SOLUTION KEY: ENTROPY RATE OF BITS SAMPLED FROM CELL TELEGRAPH NOISE

Problem. One oxide trap in a flash cell is empty (state 0) for a mean time tc before capture and filled (state 1) for a mean time te before emission. Its state is read every t, giving one bit per reading. Find the entropy per sample S, its limits and its crossovers, and evaluate it for sampling at 5 relaxation times. The model cell has assumed times tc = 1 ms and te = 4 ms.

Premises. The trap is a stationary two-state Markov process with constant rates. Each reading is instantaneous, free of error and without effect on the trap.

Notation.
g = 1/tc + 1/te, x = gt, u = exp(−x), E = 1 − u
p1 = te/(tc + te), p0 = tc/(tc + te), q = p0p1
η(y) = −y ln y − (1 − y) ln(1 − y)
s = S ln 2 is the entropy per sample in nats; S is in bits.

(a) The entropy rate [4 marks]

The probability P1 of the filled state obeys

dP1/dt = (1 − P1)/tc − P1/te = −g(P1 − p1),

so P1 − p1 decays as exp(−gt). Over one interval the switching probabilities are therefore

0 → 1: p1E,  1 → 0: p0E.

The sampled states form a stationary Markov chain. Its entropy rate is the entropy of the next state given the present one, averaged over the present one:

s = p0 η(p1E) + p1 η(p0E).  (1)

(b) Dimensional analysis [2 marks]

Three times and one dimension leave two groups, x and p1. Multiplying tc, te and t by a common factor λ leaves S unchanged and divides the bit rate S/t by λ. Exchanging p0 and p1 leaves (1) unchanged, so the smaller occupancy m = min(p0, p1) suffices in place of p1.

(c) Slow sampling, x → ∞ at fixed p1 [4 marks]

The loss η(p1) − s is the mutual information of successive samples. Write each joint probability as pipj(1 + δij), with

δ00 = u p1/p0,  δ01 = δ10 = −u,  δ11 = u p0/p1.

The loss is the sum of pipj(1 + δij) ln(1 + δij). Use (1 + δ) ln(1 + δ) = δ + δ²/2 − δ³/6 + … . The linear terms cancel. The squares sum to u²(p1² + 2p0p1 + p0²) = u², and the cubes to u³(p1 − p0)²/q. Hence

s = η(p1) − u²/2 + u³(p1 − p0)²/(6q) + O(u⁴).  (2)

The leading loss does not depend on the occupancies, and each further relaxation time divides it by e². The expansion of the logarithms converges when every |δij| < 1, that is, for x > |ln(te/tc)|.

(d) Fast sampling, x → 0 at fixed p1 [4 marks]

For small y, η(y) = y(1 − ln y) − y²/2 + O(y³). Equation (1) becomes

s = qE[2 − ln(qE²)] − qE²/2 + O(E³).

Inserting E = x − x²/2 + … gives

s = qx[2 − ln(qx²)] + (qx²/2)[ln(qx²) − 1] + O(x³ ln(1/x)).  (3)

Thus S → 0, while S/t grows without bound as ln(1/x).

The bit rate falls steadily as t grows. Since η is concave, s is concave in E. Its slope at E = 1 is q[η′(p1) + η′(p0)] = 0, so s does not decrease with E on 0 ≤ E ≤ 1. As E is concave in x, s is concave in x too. With s = 0 at x = 0, the ratio s/x cannot increase.

(e) Skewed and balanced occupancy [5 marks]

Skewed, m → 0 at fixed x. In (1) the majority state contributes mE(1 − ln m − ln E) and the minority state mη(E), with η(E) = −E ln E + xu. Therefore

s = m[E ln(1/m) + K] + O(m² ln(1/m)),  K = E − 2E ln E + xu.  (4)

This covers the extremes of the two trap times, with t and the other time fixed:

tc → ∞: m → te/tc, x → t/te
te → ∞: m → tc/te, x → t/tc
tc → 0: m → tc/te, E → 1, K → 1
te → 0: m → te/tc, E → 1, K → 1

For m ≪ u ≪ 1, (4) gives the loss

η(m) − s ≈ mu[ln(1/m) − x − 1].

It is proportional to u apart from the bracket, whereas (2) gives u²/2. The change of law lies near u = m, or x = ln(1/m).

Balanced, d = p1 − p0 → 0. Put p1 = (1 + d)/2 and p0 = (1 − d)/2 in (1) and expand to second order:

s = η(E/2) − Cd² + O(d⁴),
C = (E/2) ln[(2 − E)/E] + E/[2(2 − E)].  (5)

Since E ≤ 1, C is positive for x > 0: a small imbalance of either sign lowers the entropy.

(f) Crossovers and numbers [6 marks]

The model cell has p1 = 0.800, p0 = 0.200 and relaxation time 1/g = 0.800 ms. At x = 5 the sampling interval is t = 4 ms.

Crossover in x. Define it as the point where the leading term of (3) first meets the plateau η(p1). This gives x = 0.679, where (1) has reached a fraction 0.783 of the plateau. The expansion (2) converges above x = 1.39. The setting lies above both points.

The crossover in x is plotted for the model cell, with p1 fixed at 0.800: the entropy per sample from (1), the leading term of (3) and the plateau, all in bits. The full result follows the leading term at small x, then bends below it and approaches the plateau from below. The change is gradual, so at the crossover (1) lies visibly under the point where the two limiting forms meet.

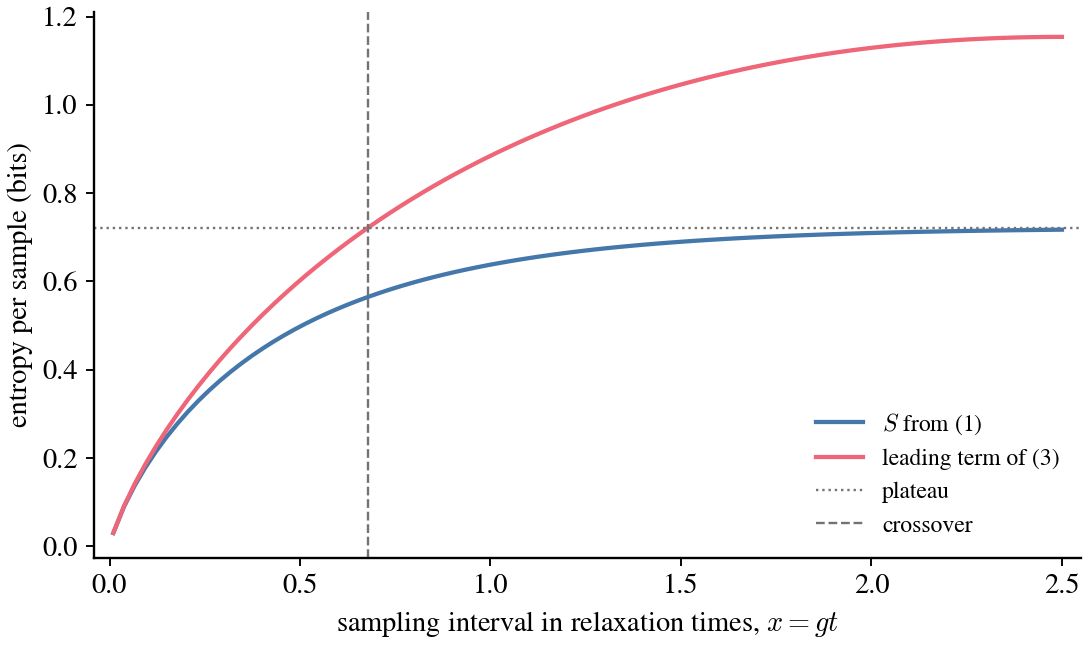

Crossover in m. At x = 5, define it as the point where the skewed form (4) meets the balanced value η(E/2). This gives m = 0.318. The cell, with m = p0 = 0.200, lies on the skewed side. There (4) gives 0.761 bits per sample, against 0.722 from (1).

Entropy at the setting:

Switching probability 0 → 1: 0.7946
Switching probability 1 → 0: 0.1987
Plateau η(p1)/ln 2: 0.721928 bits per sample
Entropy S from (1): 0.721896 bits per sample
Loss by correlation, from (1): 3.26 × 10⁻⁵ bits per sample
Loss by correlation, u²/(2 ln 2): 3.27 × 10⁻⁵ bits per sample
Loss by unequal occupancy, 1 − η(p1)/ln 2: 0.278 bits per sample
Bit rate S/t: 180 bits per second

The loss by unequal occupancy exceeds the loss by correlation. Waiting longer removes the second alone, because the plateau depends on te/tc and not on t.

Dependence on the sampling interval, from (1):

x | t (ms) | S (bits) | S/t (bits per second)
0.05 | 0.0400 | 0.111 | 2770
0.5 | 0.400 | 0.498 | 1240
5 | 4 | 0.722 | 180

At x = 0.05 the two terms of (3) give 0.111 bits per sample. Down the table, entropy per sample rises and entropy per second falls, as derived in (d).

Answer: S = 0.7219 bits per sample for the model cell at 5 relaxation times.